APPENDIX: THE ZAANEN–SAWATZKY–ALLEN GAP WITH MULTIPLET CORRECTION

1. Model, conventions and result

Consider a model memory oxide whose cations carry a high-spin 3d⁵ shell, with ground term ⁶S. T denotes the hybridisation between d orbitals and ligand orbitals, not a temperature. The limit T → 0 is taken by setting T = 0 in the Hamiltonian, and the temperature is zero. The premises are:

(a) Each d shell is spherical, without crystal field or spin–orbit coupling. Hopping between d shells and Coulomb interaction between different sites are left out.
(b) The orbital energy ε_d and the Slater integrals F⁰, F², F⁴ are the same for all d occupations. The superscripts are indices, not powers.
(c) The ligand electrons are independent and form a continuous band from ε_p − W/2 to ε_p + W/2. It is full when all cations are d⁵, and it holds more than five electrons per cation.
(d) The lowest energies E_n of the dⁿ shell are convex in n: E_{n+1} + E_{n−1} > 2E_n.

Define

U_eff = E₄ + E₆ − 2E₅,
Δ_eff = E₆ − E₅ − ε_p.

Thus Δ_eff is the cost of moving an electron from the ligand band centre into a d⁵ shell, with the resulting d⁶ shell in its lowest term. The result is

E_gap = min(U_eff, Δ_eff − W/2) if Δ_eff > W/2,
E_gap = 0 if Δ_eff ≤ W/2,

with

U_eff = A + 14B + 7C = F⁰ + (2/7)(F² + F⁴) = U + (20/63)(F² + F⁴).

Here U is the Coulomb energy per electron pair averaged over all states of a configuration. The Racah parameters are

A = F⁰ − F⁴/9, B = F²/49 − 5F⁴/441, C = 5F⁴/63.

2. First derivation: total energies from two-electron terms

The gap is defined here by ground-state energies of the whole crystal:

E_gap = E(N+1) + E(N−1) − 2E(N).

The additional premise is Hund's first rule: the lowest terms of d⁴, d⁵ and d⁶ are ⁵D, ⁶S and ⁵D.

The d² terms have the interaction energies

¹S: A + 14B + 7C
³P: A + 7B
¹D: A − 3B + 2C
³F: A − 8B
¹G: A + 4B + 2C

Let V_n be the interaction energy of the lowest dⁿ term, so that E_n = nε_d + V_n.

d⁵. At maximum spin projection, all five spin-up orbitals are filled. The ten pairs run through every parallel-spin pair state once, so V₅ is a trace. It contains seven ³F states and three ³P states:

V₅ = 7(A − 8B) + 3(A + 7B) = 10·A − 35·B.

d⁴. Remove one spin-up electron. The five resulting determinants have different M_L, and no other state has the same M_L and M_S = 2, so each is an eigenstate. The filled half-shell is spherical, so each electron has the same interaction with the other four, namely 2V₅/5. Hence

V₄ = (3/5)V₅ = 6·A − 21·B.

d⁶. Add one spin-down electron to the filled spin-up half-shell. The five determinants again have different M_L and are eigenstates. The 25 products of one spin-up and one spin-down orbital contain each M_S = 0 term component once. Their trace is

(A + 14B + 7C) + 5(A − 3B + 2C) + 9(A + 4B + 2C) + 7(A − 8B) + 3(A + 7B) = 25·A + 35·C.

By sphericity, one spin-down orbital accounts for a fifth of it:

V₆ = V₅ + 5·A + 7·C = 15·A − 35·B + 7·C.

The orbital energies cancel in U_eff:

U_eff = (6·A − 21·B) + (15·A − 35·B + 7·C) − 2(10·A − 35·B) = A + 14·B + 7·C.

Substitution of A, B and C gives F⁰ + (2/7)(F² + F⁴).

To introduce U, average over all 45 states of d². The weights are 1, 9, 5, 21 and 9 for ¹S, ³P, ¹D, ³F and ¹G:

U = A − (14/9)B + (7/9)C = F⁰ − (2/63)(F² + F⁴).

Since 2/7 + 2/63 = 20/63, the last form of U_eff follows.

Now take Δ_eff > W/2. Moving an electron from the ligand band to a d shell then costs energy, and by convexity so does moving one between d shells. The N-electron ground state therefore has d⁵ cations and a full ligand band. An added electron makes one d⁶ shell:

E(N+1) − E(N) = E₆ − E₅.

A removed electron leaves either a d⁴ shell or a hole at the ligand band top:

E(N−1) − E(N) = min(E₄ − E₅, −ε_p − W/2).

The sum of these two lines is min(U_eff, Δ_eff − W/2).

If Δ_eff < W/2, moving an electron from the band top to a d⁵ shell lowers the energy. Convexity rules out a gain from redistributing electrons among the d shells with the band kept full, so the ground state has ligand holes. A d⁵ shell can accept at most five electrons, while the band holds more than five per cation. The band is therefore partly filled, electrons can be added and removed at its Fermi energy, and the gap is zero. At Δ_eff = W/2 the gap closes continuously.

3. Second derivation: one-electron spectrum and exchange sum

This route uses the energies at which one electron can be removed from or added to the ground state. No Racah parameters or d² term energies enter.

Removing a d electron from ⁶S, or adding one, gives L = 2. The total spin becomes 2 or 3, and neither d⁴ nor d⁶ allows 3. Each of these configurations has a single ⁵D term. The d spectrum therefore has one removal energy ε_r and one addition energy ε_a.

Choose the spin-up half-shell as the ground state. With direct integrals J_{mm′} and exchange integrals K_{mm′},

ε_r = ε_d + Σ_{m′} (J_{mm′} − K_{mm′}),
ε_a = ε_d + Σ_{m′} J_{mm′}.

The term m′ = m in the first sum vanishes because J_{mm} = K_{mm}. Both sums are independent of m by sphericity. Subtraction gives

ε_a − ε_r = Σ_{m′} K_{mm′}.

Expanding 1/r₁₂ in spherical harmonics gives, with Wigner 3j symbols,

K_{mm′} = Σ_k 25 (2 k 2; 0 0 0)² (2 k 2; −m, m−m′, m′)² F^k, k = 0, 2, 4.

At fixed m, orthogonality makes the sum of the second squared symbol over m′ equal to 1/5. The first squared symbol is

(2 k 2; 0 0 0)² = ½ ∫ P₂(x)² P_k(x) dx, from −1 to 1,

which equals 1/5 for k = 0 and 2/35 for k = 2 and k = 4. Therefore

ε_a − ε_r = F⁰ + (2/7)(F² + F⁴) = U_eff.

The Mott–Hubbard splitting is thus the full exchange sum of the half-filled shell, including its self-term.

The direct terms with k > 0 cancel when summed over a filled half-shell, so ε_a = ε_d + 5F⁰. With Δ_eff = ε_a − ε_p, the ligand removal spectrum ends at ε_a − Δ_eff + W/2. For Δ_eff > W/2 the highest occupied energy is the larger of ε_r and this band top, and the lowest empty energy is ε_a. Hence

E_gap = ε_a − max(ε_r, ε_p + W/2) = min(U_eff, Δ_eff − W/2).

For Δ_eff < W/2, follow the electron count as a function of the chemical potential μ. With μ at the band top, the band is full and, by convexity, every d shell holds at least six electrons: too many for neutrality. With μ at the band bottom, the band is empty and each d shell holds at most ten: too few. The neutral count is reached with μ inside the continuous band, so the gap is zero.

4. Regimes and a worked model

The three regimes are:

Mott–Hubbard insulator: U_eff < Δ_eff − W/2. The gap separates d⁴ and d⁶ excitations.
Charge-transfer insulator: 0 < Δ_eff − W/2 < U_eff. The hole is in the ligand band and the added electron in a d shell.
p-metal: Δ_eff < W/2. The ligand band is partly empty.

Let Δ be the charge-transfer energy formed with configuration averages. The average energy of dⁿ is nε_d + n(n−1)U/2, so Δ = ε_d + 5U − ε_p. Comparison with ε_a gives

Δ_eff = Δ + 5(F⁰ − U) = Δ + (10/63)(F² + F⁴).

The multiplet shift of Δ is half that of U. The boundary between the two insulators therefore lies at

Δ = U + W/2 + (10/63)(F² + F⁴).

For the model oxide, assume F⁰ = 5 eV, F² = 9 eV, F⁴ = 5.6 eV and W = 6 eV. Then U = 4.54 eV and U_eff = 9.17 eV. Three assumed values of Δ give one case of each regime:

Δ = 12 eV: Δ_eff − W/2 = 11.3 eV; Mott–Hubbard, gap 9.17 eV.
Δ = 8 eV: Δ_eff − W/2 = 7.32 eV; charge transfer, gap 7.32 eV.
Δ = 0.2 eV: Δ_eff − W/2 = −0.483 eV; p-metal, gap 0.

In the second case the averaged quantities satisfy U < Δ − W/2, which would place the model in the Mott–Hubbard regime. The multiplet correction moves it into the charge-transfer regime.

Δ is varied in the plot of E_gap, with F⁰ = 5 eV, F² = 9 eV, F⁴ = 5.6 eV and W = 6 eV held fixed; the averaged curve uses U and Δ in place of U_eff and Δ_eff. Each curve is zero in the p-metal, rises linearly in the charge-transfer regime and is flat in the Mott–Hubbard regime. At Δ = 8 eV the averaged curve has already levelled off, while the corrected one is still rising.

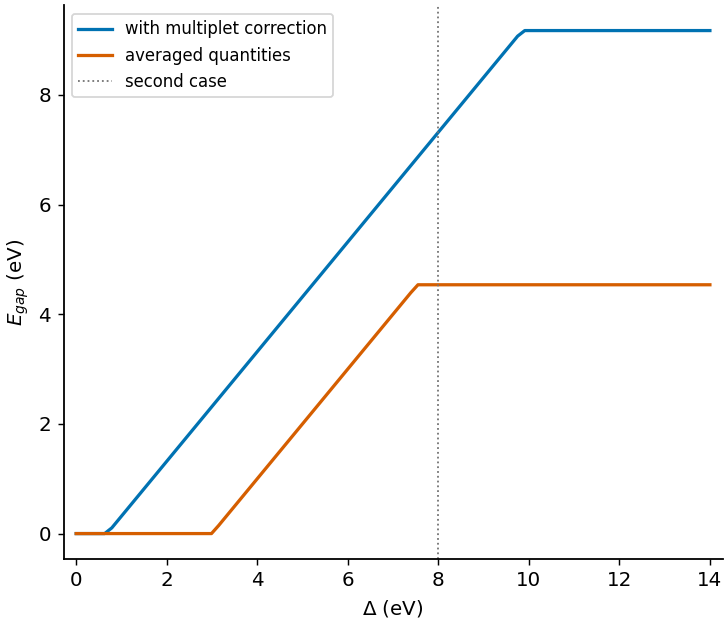

5. What each route assumes

Both routes use premises (a) to (d) and a ⁶S ground term for d⁵.

The first route also assumes that ⁵D is the lowest term of both d⁴ and d⁶, because it compares ground-state energies. Its inputs are the d² term energies, and its tools are traces over pair states.

The second route obtains the ⁵D final states from angular-momentum selection, so its insulating spectral gap does not require them to be the lowest terms. Its inputs are the Slater integrals, and its tools are the multipole expansion and 3j orthogonality. If ⁵D is the lowest term in both configurations, ε_a = E₆ − E₅ and ε_r = E₅ − E₄, and the spectral gap equals the total-energy gap.